# Viscosity error from finite collision cells in direct simulation Monte Carlo

A direct simulation Monte Carlo (DSMC) calculation lets two particles collide although they are a finite distance apart. Each such collision carries momentum across the gap between them. This transfer adds to the momentum carried by free flight and raises the viscosity of the simulated gas. The derivation below finds the increase from the equilibrium fluctuations of the momentum flux, and a calculation of the drag in a sheared gas confirms it.

## 1. Premises and conventions

The gas has $N$ identical particles of mass $m$ in a periodic volume $V$, with number density $n=N/V$, mass density $\rho=mn$ and temperature $T$. The flow is along $x$ and its velocity varies along $z$. The particles are hard spheres of diameter $D$ as far as their collision cross-section $\sigma_T=\pi D^2$ is concerned, but they move as points. The premises are as follows.

1. **Equilibrium.** Positions are uniform and independent. Velocities are independent of positions and follow the Maxwell distribution, with $\langle v_x^2\rangle=k_BT/m$.
2. **Cells.** In each time step $\Delta t$ the particles first fly freely. A rectangular grid of cells, with width $d$ along $z$ and cell volume $V_c$, then selects the possible partners. The offset of the grid is drawn afresh and uniformly in every step.
3. **Collisions.** Two particles in the same cell with relative speed $g$ collide with probability $\sigma_T g\,\Delta t/V_c$, wherever they are in the cell. Their positions stay unchanged, their total momentum and relative speed are conserved, and the new direction of the relative velocity is isotropic.
4. **Limits.** The time step tends to zero. The number of particles per cell tends to infinity at fixed $n\sigma_T$, so that each collision partner is statistically fresh: it shares no earlier collision history with the particle it meets.
5. **Hydrodynamics.** Long-wavelength fluctuations of transverse momentum relax by the linear Navier–Stokes law. The viscosity in that law is the apparent viscosity $\eta_a$.

No premise restricts the ratio of $d$ to the mean free path.

**Separation of partners.** Let $s=z_i-z_j$ be the separation of two particles along $z$. A randomly placed grid leaves both in the same layer of width $d$ with probability $1-|s|/d$ if $|s|<d$, and with probability zero otherwise. For a uniform gas the normalised distribution of $s$ among partners is therefore

$$
w(s)=\frac1d\left(1-\frac{|s|}{d}\right),\qquad |s|<d. \tag{1}
$$

It is even, so $\langle s\rangle=0$, and

$$
\langle s^2\rangle=\frac2d\int_0^d s^2\left(1-\frac sd\right)ds
=2d^2\left(\frac13-\frac14\right)=\frac{d^2}{6}. \tag{2}
$$

The collision probability is a product of a factor that depends on position and a factor that depends on $g$. Hence $s$ is independent of the velocities before and after the collision.

**Collision rate.** The relative velocity $\mathbf g=\mathbf v_i-\mathbf v_j$ of two independent particles is Gaussian with variance $2k_BT/m$ per component. Its density is proportional to $\exp(-mg^2/4k_BT)$, which gives

$$
\langle g\rangle=4\sqrt{\frac{k_BT}{\pi m}}=\sqrt2\,\bar v,\qquad
\bar v=\sqrt{\frac{8k_BT}{\pi m}} .
$$

The collision frequency of one particle and the mean free path are

$$
\nu=n\sigma_T\langle g\rangle=\sqrt2\,\pi D^2n\bar v,\qquad
\lambda=\frac{\bar v}{\nu}=\frac1{\sqrt2\,\pi D^2n}. \tag{3}
$$

Each collision involves two particles, so the whole gas has $N\nu/2$ collisions per unit time.

**Averages over collisions.** Collisions select pairs in proportion to $g$. Such an average is written $\langle\cdots\rangle_c$, with $\langle A\rangle_c=\langle gA\rangle/\langle g\rangle$. With $a=m/(4k_BT)$ the Gaussian integrals give

$$
\langle g^2\rangle_c=\frac{\int_0^\infty g^5e^{-ag^2}dg}{\int_0^\infty g^3e^{-ag^2}dg}
=\frac2a=\frac{8k_BT}{m},
$$

$$
\langle g^4\rangle_c=\frac{\int_0^\infty g^7e^{-ag^2}dg}{\int_0^\infty g^3e^{-ag^2}dg}
=\frac6{a^2}=96\left(\frac{k_BT}{m}\right)^2. \tag{4}
$$

## 2. Viscosity from transported momentum

The Fourier component of the $x$-momentum is

$$
P_k=\sum_i m v_{ix}e^{-ikz_i}.
$$

During free flight its time derivative is $-ik\sum_i m v_{ix}v_{iz}e^{-ikz_i}$. In a collision, particle $i$ gains the $x$-momentum $q$ and particle $j$ loses it. The resulting change is

$$
q\left(e^{-ikz_i}-e^{-ikz_j}\right)=-ikqs\,e^{-ikz_j}+O(k^2).
$$

For small $k$ the change of $P_k$ over a time $t$ is thus governed by the transported momentum

$$
M(t)=M_K+M_C,\qquad
M_K=\int_0^t\Pi(t')\,dt',\quad
\Pi=\sum_i m v_{ix}v_{iz},\quad
M_C=\sum_{\text{collisions}}qs. \tag{5}
$$

The large-system limit is taken first, followed by $k\to0$ at fixed $t$. The phase factors then drop out of the mean square per volume, and

$$
\frac{\langle|P_k(t)-P_k(0)|^2\rangle}{k^2V}\longrightarrow\frac{\langle M^2(t)\rangle}{V}.
$$

The left side also follows from hydrodynamics. Independent Maxwellian velocities give $\langle|P_k|^2\rangle=Nmk_BT$. By premise 5 the correlation $\langle P_k(t)P_k^*(0)\rangle$ decays as $Nmk_BT\exp(-\eta_ak^2t/\rho)$, apart from an initial transient that changes it by a term of order $k^2$ which stays bounded in time. Therefore

$$
\langle|P_k(t)-P_k(0)|^2\rangle
=2Nmk_BT\left(1-e^{-\eta_ak^2t/\rho}\right)+O(k^2)
\simeq2Vk_BT\,\eta_ak^2t+O(k^2),
$$

where $Nm=\rho V$ was used. Division by $k^2t$ and the subsequent limit $t\to\infty$ remove the transient:

$$
\eta_a=\lim_{t\to\infty}\frac{\langle M^2(t)\rangle}{2Vk_BT\,t}. \tag{6}
$$

This is the time-integrated form of the Green–Kubo formula. It includes the impulsive part of the flux without a separate rule for a delta function at the end of an integration interval.

## 3. Why the two contributions add

The mean square in equation (6) contains $\langle M_K^2\rangle$, $\langle M_C^2\rangle$ and the cross term $2\langle M_KM_C\rangle$. Consider one collisional contribution $qs$.

- **Earlier events.** The partner is fresh and the grid offset is new. Given the past and the impulse $q$, the separation $s$ still has the even distribution (1). The mean of $qs$ is zero under these conditions, so $qs$ is uncorrelated with all earlier kinetic flux and all earlier collisional transfers.
- **Later kinetic flux.** In a uniform gas, the rate at which a particle meets partners of a given velocity does not depend on its position. Later velocities depend on the velocities after the collision, but not on $s$. Averaging over the sign of $s$ again gives zero.

The cross term vanishes, and so do the correlations between different collisions. Hence

$$
\eta_a=\eta_K+\eta_C, \tag{7}
$$

with a kinetic part $\eta_K$ from $M_K$ and a collisional part $\eta_C$ from $M_C$.

## 4. Collisional part

A collision changes the relative velocity from $\mathbf g$ to $\mathbf g'$ and leaves the centre-of-mass velocity unchanged. The impulse on particle $i$ is

$$
q=\frac m2(g_x'-g_x).
$$

The new direction is isotropic and independent of the old one, so $\langle g_x'g_x\rangle_c=0$. Since $g'=g$, each squared component averages to $\langle g^2\rangle_c/3$. Equation (4) then gives

$$
\langle q^2\rangle_c=\frac{m^2}{4}\,\frac{2\langle g^2\rangle_c}{3}
=\frac{m^2}{4}\,\frac23\,\frac{8k_BT}{m}
=\frac43mk_BT. \tag{8}
$$

In time $t$ there are on average $N\nu t/2$ collisions. Their contributions are uncorrelated, and $q$ and $s$ are independent within each collision. Thus

$$
\langle M_C^2\rangle=\frac{N\nu t}{2}\,\langle q^2\rangle_c\langle s^2\rangle
=\frac{N\nu t}{2}\,\frac{4mk_BT}{3}\,\frac{d^2}{6}.
$$

Insertion into equation (6) yields

$$
\eta_C=\frac1{2Vk_BT\,t}\,\frac{N\nu t}{2}\,\frac{4mk_BT}{3}\,\frac{d^2}{6}
=\frac{mn\nu d^2}{18}. \tag{9}
$$

## 5. Kinetic part

The rate at which a particle meets a partner with velocity $\mathbf v_1$ is $n\sigma_Tg$ times the Maxwell density at $\mathbf v_1$. The cell width has dropped out because $w(s)$ is normalised. The velocities therefore evolve as in the homogeneous Boltzmann gas of hard spheres, and $\eta_K$ is the viscosity of that gas.

For the flux correlation $C(t)=\langle\Pi(0)\Pi(t)\rangle$, stationarity gives

$$
\langle M_K^2\rangle=2\int_0^t(t-t')C(t')\,dt',\qquad
\eta_K=\frac1{Vk_BT}\int_0^\infty C(t)\,dt. \tag{10}
$$

The initial value is $C(0)=Nm^2\langle v_x^2\rangle\langle v_z^2\rangle=N(k_BT)^2$. The initial decay rate follows from the collisions. One collision changes $\Pi$ by

$$
\Delta\Pi=\frac m2(g_x'g_z'-g_xg_z),
$$

because the centre-of-mass contribution is unchanged and the mixed terms cancel between the two particles. For an isotropic direction, $\langle g_xg_z\rangle$ vanishes and $\langle g_x^2g_z^2\rangle=g^4/15$ at fixed $g$. Hence

$$
\langle(\Delta\Pi)^2\rangle_c
=\frac{m^2}{4}\,\frac{2\langle g^4\rangle_c}{15}
=\frac{m^2}{4}\,\frac2{15}\,96\left(\frac{k_BT}{m}\right)^2
=\frac{16}{5}(k_BT)^2. \tag{11}
$$

In equilibrium $\langle\Pi^2\rangle$ is constant. The mean of $2\Pi\Delta\Pi+(\Delta\Pi)^2$ over collisions is consequently zero, and $\langle\Pi\Delta\Pi\rangle_c=-\langle(\Delta\Pi)^2\rangle_c/2$. The initial decay rate is

$$
\Gamma=-\frac{\dot C(0)}{C(0)}
=\frac{N\nu}{2}\,\frac{\langle(\Delta\Pi)^2\rangle_c}{2N(k_BT)^2}
=\frac45\nu. \tag{12}
$$

The first Chapman–Enskog (Sonine) approximation keeps this one rate, $C(t)=C(0)e^{-\Gamma t}$. Denote the resulting viscosity by $\eta$. From equations (10), (12) and (3),

$$
\eta=\frac{nk_BT}{\Gamma}=\frac{5nk_BT}{4\nu}
=\frac{5}{16D^2}\sqrt{\frac{mk_BT}{\pi}}. \tag{13}
$$

The sign of the error in this approximation can be determined. The linearised Boltzmann collision operator is self-adjoint and non-positive with the Maxwell weight. By the spectral theorem, $C(t)/C(0)$ is an average of exponentials $e^{-\gamma t}$ over non-negative rates $\gamma$ with normalised positive weights, and the mean rate is $\Gamma$. Jensen's inequality gives $\langle1/\gamma\rangle\ge1/\langle\gamma\rangle$, so

$$
\eta_K\ge\eta. \tag{14}
$$

## 6. Apparent viscosity

The ratio of equations (9) and (13) is

$$
\frac{\eta_C}{\eta}
=\frac{mn\nu d^2}{18}\,\frac{4\nu}{5nk_BT}
=\frac{2m\nu^2d^2}{45k_BT}.
$$

With $\nu=\bar v/\lambda$ and $\bar v^2=8k_BT/(\pi m)$ this becomes

$$
\frac{\eta_C}{\eta}=\frac{16}{45\pi}\,\frac{d^2}{\lambda^2}.
$$

With the kinetic part in the first Chapman–Enskog approximation, $\eta_K=\eta$, the apparent viscosity is

$$
\boxed{\;\eta_a=\eta\left(1+\frac{16}{45\pi}\,\frac{d^2}{\lambda^2}\right)\;} \tag{15}
$$

Without that approximation, the additive form $\eta_a=\eta_K+mn\nu d^2/18$ holds under the premises of Section 1. Inequality (14) then makes the relative error $\eta_C/\eta_K$ at most $16d^2/(45\pi\lambda^2)$. A cell width chosen from equation (15) for a given tolerance therefore also meets that tolerance relative to $\eta_K$.

For a permitted relative error $\varepsilon$ the condition on the cell width is

$$
d\le\lambda\sqrt{\frac{45\pi\varepsilon}{16}}. \tag{16}
$$

## 7. Confirmation from the drag in a sheared gas

Let the gas have the mean velocity $u_x=\dot\gamma z$, with a small shear rate $\dot\gamma$. Partners separated by $s$ have the mean relative velocity $U=\dot\gamma s$ along $x$. To first order in $U$, their relative velocity distribution is the equilibrium one times $1+mUg_x/(2k_BT)$. Hence

$$
\langle g\,g_x\rangle=\frac{mU}{2k_BT}\,\frac{\langle g^3\rangle}{3}
=\frac{mU}{6k_BT}\,\frac{8k_BT}{m}\langle g\rangle
=\frac43U\langle g\rangle. \tag{17}
$$

The shear also distorts the velocity distribution in the local rest frame. This distortion does not depend on $z$, since a displacement along $z$ only adds a uniform velocity to the flow. To first order in $\dot\gamma$ its contribution to the transfer is therefore proportional to $s$ and vanishes in the average over the even $w(s)$.

The isotropic new direction makes the mean of $g_x'$ zero, so the mean impulse comes from $-mg_x/2$. The collisional flux of $x$-momentum in the positive $z$ direction, per unit area, is

$$
J_C=\frac{n}{2}\,n\sigma_T\int_{-d}^{d}w(s)\,s\left(-\frac m2\right)\frac43\dot\gamma s\langle g\rangle\,ds
=-\frac{n\nu}{2}\,\frac{2m}{3}\,\frac{d^2}{6}\,\dot\gamma
=-\frac{mn\nu d^2}{18}\,\dot\gamma .
$$

Newton's law $J_C=-\eta_C\dot\gamma$ reproduces equation (9). The fluctuation and the drag calculations agree in both sign and magnitude.

## 8. Hydrogen carrier flow in low-pressure silicon epitaxy

Consider a model of the hydrogen carrier gas at 1000 K and 1000 Pa. The molecules have mass 2.016 amu and are treated as elastic hard spheres with an assumed diameter of 0.27 nm. The ideal-gas law $n=p/(k_BT)$ turns equation (3) into

$$
\lambda=\frac{k_BT}{\sqrt2\,\pi D^2p},
$$

which gives a mean free path of 42.6 µm. Equation (13) gives $\eta=$ 1.64 × 10⁻⁵ Pa s.

For cells of width 40 µm along the velocity gradient, $d/\lambda=$ 0.938. Equation (15) gives a relative viscosity error of 9.97 % and an apparent viscosity of 1.81 × 10⁻⁵ Pa s.

If the permitted error is 1 %, equation (16) limits the cell width to 12.7 µm. A gas layer of height 10 mm, divided into equal cells along the gradient, then needs at least 790 cells. These values belong to the hard-sphere model with the assumed diameter.

The plot below shows the relative viscosity error from equation (15) against the cell width at 1000 Pa and at half and twice that pressure, with the temperature fixed at 1000 K and the molecular diameter at 0.27 nm. The error grows as the square of the cell width, and each doubling of the pressure halves the width at which it reaches the permitted 1 %.

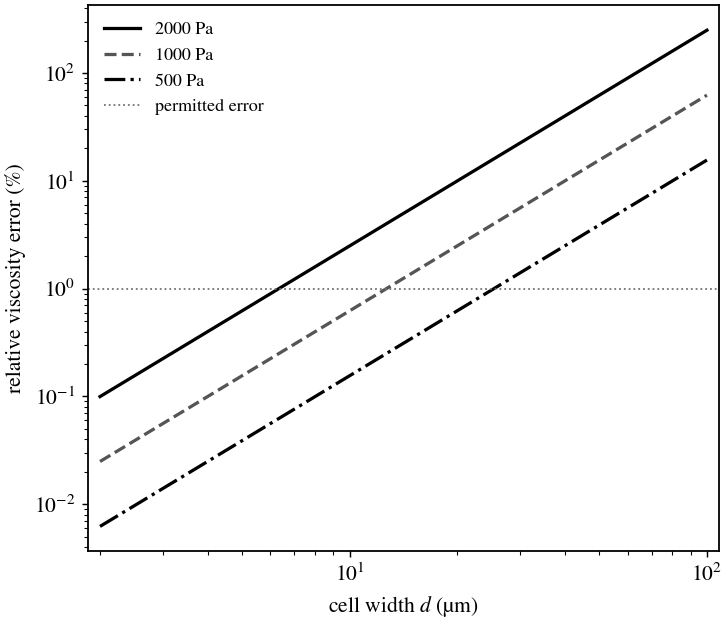

